Modulation instability: the gain spectrum and the break-up of a wide beam

A uniform light wave in a medium whose index rises with intensity can be an unstable solution of its own propagation equation. This tutorial derives the growth rate of a weak ripple on such a wave, first in time, for a waveguide on a chip, and then across the beam, for a transparent wafer. The second case gives the spacing of the bright spots from which multiple filaments can start.

1. Premises and conventions

The waveguide is single-mode, lossless and uniform along z. The carrier is exp(i(β₀z − ω₀t)). The envelope A(z,T) is scaled so that |A|² is the power, and T = t − z/v_g is the time in a frame moving at the group velocity v_g. The group-velocity dispersion is β₂, higher dispersion orders are left out, and the Kerr response is instantaneous with coefficient γ > 0. Under these premises the envelope obeys the nonlinear Schrödinger equation (NLSE)

i ∂A/∂z = (β₂/2) ∂²A/∂T² − γ|A|²A.   (1)

The ripple is taken to be weak, so that terms of second and higher order in it are dropped. The power of the uniform wave therefore stays at its input value P₀ in this treatment. The angular frequency Ω > 0 is the offset of the ripple from the carrier; the ripple has sidebands at ω₀ + Ω and ω₀ − Ω.

2. The uniform wave

For a wave without time dependence the dispersion term in (1) vanishes. Try A = √P₀ exp(iφ(z)) with real φ. Equation (1) becomes −φ′A = −γP₀A, where the prime means d/dz. Hence φ′ = γP₀, and with φ(0) = 0

A₀ = √P₀ exp(iΓz),  Γ = γP₀.   (2)

The Kerr effect turns the phase at the rate Γ and leaves the power unchanged.

3. The equation for a weak ripple

Write the perturbed wave as

A = (√P₀ + a(z,T)) exp(iΓz).   (3)

The left side of (1) is then [i ∂a/∂z − Γ(√P₀ + a)] exp(iΓz). For the Kerr term, expand to first order in a and its complex conjugate a*:

|√P₀ + a|² (√P₀ + a) = (√P₀ + a)² (√P₀ + a*) ≈ P₀√P₀ + 2P₀a + P₀a*.

Insert both expressions in (1) and divide by the common phase factor:

i ∂a/∂z − Γ√P₀ − Γa = (β₂/2) ∂²a/∂T² − Γ√P₀ − 2Γa − Γa*.

The terms without a cancel, because A₀ is a solution. What remains is

i ∂a/∂z = (β₂/2) ∂²a/∂T² − Γ(a + a*).   (4)

4. Two coupled real equations

Split the ripple into real functions, a = u + iv. To first order |A|² = P₀ + 2√P₀ u, so u is the ripple in power. The part v changes the phase by v/√P₀ and leaves the power unchanged to first order.

Since a + a* = 2u, the imaginary and real parts of (4) are

∂u/∂z = (β₂/2) ∂²v/∂T²,
∂v/∂z = −(β₂/2) ∂²u/∂T² + 2Γu.   (5)

Take u = U(z) cos ΩT and v = V(z) cos ΩT. Each second time derivative gives a factor −Ω². A sine ripple gives the same factor, and a ripple of any phase at this frequency is a sum of the two, so nothing is lost by using the cosine.

For anomalous dispersion, β₂ < 0, define the positive rate

d = |β₂|Ω²/2.   (6)

Equations (5) become

U′ = dV,  V′ = (2Γ − d)U.   (7)

The first equation shows dispersion turning a phase ripple into a power ripple. The second shows the Kerr effect turning a power ripple into a phase ripple, with dispersion working against it. When 2Γ exceeds d, the two conversions reinforce each other.

5. The gain spectrum

Differentiate the first equation of (7) and insert the second:

U″ = h²U,  h² = d(2Γ − d).   (8)

If 0 < d < 2Γ, then h² is positive and there is a solution growing as exp(hz), with h the positive root. If d > 2Γ, then h² is negative and the solutions oscillate. At d = 2Γ equation (8) allows at most linear growth. Exponential growth therefore requires Ω < Ω_c, where d = 2Γ fixes the cutoff:

Ω_c² = 4γP₀/|β₂|.   (9)

Now put (6) and (9) into (8). Since 2Γ = |β₂|Ω_c²/2,

h² = (|β₂|Ω²/2)(|β₂|/2)(Ω_c² − Ω²),

h = (1/2)|β₂|Ω √(Ω_c² − Ω²).   (10)

This is the growth rate of the amplitude. The power in the sidebands of the growing solution is proportional to |a|² and grows as exp(gz), with g = 2h:

g(Ω) = |β₂Ω| √(Ω_c² − Ω²),  0 < Ω < Ω_c.   (11)

For normal dispersion, β₂ > 0, the quantity d is replaced by −β₂Ω²/2. Then h² = −(β₂Ω²/2)(2Γ + β₂Ω²/2) is negative for every Ω > 0, and with γ > 0 there is no exponential growth.

6. The maximum

Complete the square in (8):

h² = Γ² − (d − Γ)².   (12)

The right side is largest when d = Γ, and its value there is Γ². By (6) this happens at Ω² = 2γP₀/|β₂| = Ω_c²/2. Therefore

Ω_max = Ω_c/√2,  h_max = γP₀,  g_max = 2γP₀.   (13)

The dispersion sets the frequency of the maximum but not its height. At the maximum the two conversion rates in (7) are equal, since d = 2Γ − d = Γ.

7. What a single seeded sideband does

A seed laser may supply one sideband instead of the growing combination of both. To follow this case, write

a = b₁ exp(−iΩT) + b₂ exp(iΩT).

Collect the terms with exp(−iΩT) in (4), and the conjugates of the terms with exp(iΩT). With κ = Γ − d,

b₁′ = iκb₁ + iΓb₂*,
(b₂*)′ = −iΓb₁ − iκb₂*.   (14)

Let M be the matrix of this system. Multiplying it by itself gives M² = (Γ² − κ²) times the unit matrix, and Γ² − κ² = h² by (12). The power series of exp(Mz) thus separates into even and odd powers:

exp(Mz) = cosh(hz) + (M/h) sinh(hz).

For b₂(0) = 0 the two powers are

|b₁(z)|²/|b₁(0)|² = cosh²(hz) + (κ²/h²) sinh²(hz) = 1 + (Γ²/h²) sinh²(hz),
|b₂(z)|²/|b₁(0)|² = (Γ²/h²) sinh²(hz).   (15)

The second sideband is created by the first. For hz much larger than 1, both powers approach (Γ²/4h²) exp(2hz) times the seed power. The exponential rate is g. At the maximum, where h = Γ, the factor Γ²/4h² is 1/4.

8. From time to the transverse plane

Now consider a steady, linearly polarised beam in a lossless plate with index n = n₀ + n₂I, where I is the intensity and n₂ > 0. In the scalar approximation its field obeys

∇²E + k₀²n²E = 0,  k₀ = 2π/λ,

with λ the vacuum wavelength. Let E be proportional to A(x,y,z) exp(ikz), with k = n₀k₀ and |A|² = I. The second z derivative produces ∂²A/∂z² + 2ik ∂A/∂z − k²A. Three steps simplify the equation:

- The term −k²A cancels k₀²n₀²A.
- The envelope varies slowly along z, so ∂²A/∂z² is dropped (the paraxial premise).
- The index change is small, so n² is replaced by n₀² + 2n₀n₂I.

The result is 2ik ∂A/∂z + ∇⊥²A + 2k₀²n₀n₂|A|²A = 0, where ∇⊥² acts on x and y. Division by 2k gives

i ∂A/∂z = −(1/2k) ∇⊥²A − k₀n₂|A|²A.   (16)

This is (1) with the replacements

∂²/∂T² → ∇⊥²,  β₂ → −1/k,  γ → k₀n₂,  P₀ → I₀,  Ω → K.

Here I₀ is the intensity of the uniform beam and K is the transverse wavenumber of a ripple such as cos Kx. Diffraction has the sign of anomalous dispersion, so a focusing medium with n₂ > 0 is on the unstable side. Equations (9), (10) and (13) become

K_c² = 4k²n₂I₀/n₀,
h(K) = (K/2k) √(K_c² − K²),
K_max² = 2k²n₂I₀/n₀,  h_max = k₀n₂I₀.   (17)

One distinction matters when rates are compared. The relative intensity ripple is 2u/√I₀, which is linear in u. It therefore grows with the amplitude rate h, while the power scattered into the sidebands grows with 2h.

9. Spacing, cell power and contrast

The period of the fastest-growing ripple is Λ = 2π/K_max. With k = 2πn₀/λ,

Λ = λ/√(2n₀n₂I₀).   (18)

Since K_c = √2 K_max, ripples with a period shorter than Λ/√2 do not grow exponentially. With r = K/K_max, equation (17) also gives the relative rate

h/h_max = r √(2 − r²),  0 < r < √2.   (19)

Equation (16) has no preferred transverse direction, so ripples along x and y grow equally. Their sum, cos(K_max x) + cos(K_max y), has one bright spot in each square of side Λ. The power of the uniform beam through one such square is

P_cell = Λ²I₀ = λ²/(2n₀n₂).   (20)

The intensity has dropped out. A square beam of uniform intensity and total power P thus holds P/P_cell squares, and doubling its power at fixed size doubles the number of bright spots.

Suppose that the ripple enters as a pure intensity ripple, so V(0) = 0 and U′(0) = 0. Then (8) gives U(z) = U(0) cosh(hz), and the contrast C, defined as the amplitude of the relative intensity ripple along one direction, follows

C(z) = C(0) cosh(hz).   (21)

Outside the unstable band the hyperbolic cosine becomes an ordinary cosine, and the magnitude of C does not exceed its initial value. If all wavenumbers enter with the same contrast in this way, the ripple at K_max is the strongest at every later depth.

10. Numerical illustration: a wide beam in a model oxide wafer

A square, uniform beam of wavelength 800 nm and side 2 mm enters a transparent model oxide wafer. The intensity is 5 × 10¹¹ W/cm² and the path in the wafer is 3 mm. The assumed index is n₀ = 1.45, and the assumed Kerr coefficient is n₂ = 3 × 10⁻¹⁶ cm²/W. The wafer is modelled without loss or free carriers, and the beam as steady. The entering ripples along x and y each have a contrast of 0.1%.

First, the nonlinear index change is n₂I₀ = 1.50 × 10⁻⁴. Equation (17) then gives the growth rate

h_max = k₀n₂I₀ = 1.18 mm⁻¹,

so the ripple amplitude of the growing solution rises by a factor e in 0.849 mm. The sideband power gain is twice the rate, 2.36 mm⁻¹.

Next, equation (18) gives the spacing of the bright spots,

Λ = 38.4 µm.

The beam side is more than 40 times this spacing, which is the sense in which the beam is wide. A ripple with twice this period has r = 1/2 and, by (19), grows at 0.661 times the maximum rate.

The transverse wavenumber K is varied in the plot of the growth rate h from (17), drawn for half, once and twice the beam intensity of 5 × 10¹¹ W/cm², with λ = 800 nm, n₀ = 1.45 and n₂ = 3 × 10⁻¹⁶ cm²/W held fixed. Each doubling of the intensity doubles the maximum growth rate and moves both the maximum and the cutoff to larger K, so the fastest-growing ripple becomes finer. Beyond the cutoff the exponential growth rate is shown as zero.

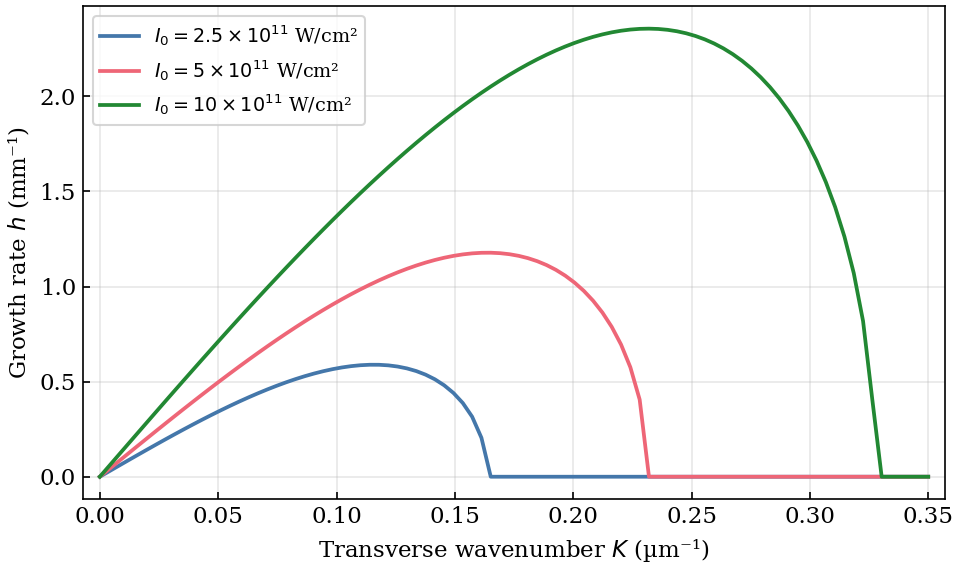

The power per square follows from (20) as P_cell = 7.36 × 10⁶ W. The whole beam carries 2.00 × 10¹⁰ W, so it holds about 2700 squares, each with one bright spot.

Finally, over the path in the wafer h_max z = 3.53, and (21) raises the contrast from 0.1% to 1.71%. At a bright spot the ripples along x and y add, so the relative intensity excess there is 3.43%. This is still below 1/20, in keeping with the weak-ripple premise. In this model the beam leaves the wafer with a regular set of weak bright spots, the seeds of multiple filamentation, at a spacing of 38.4 µm.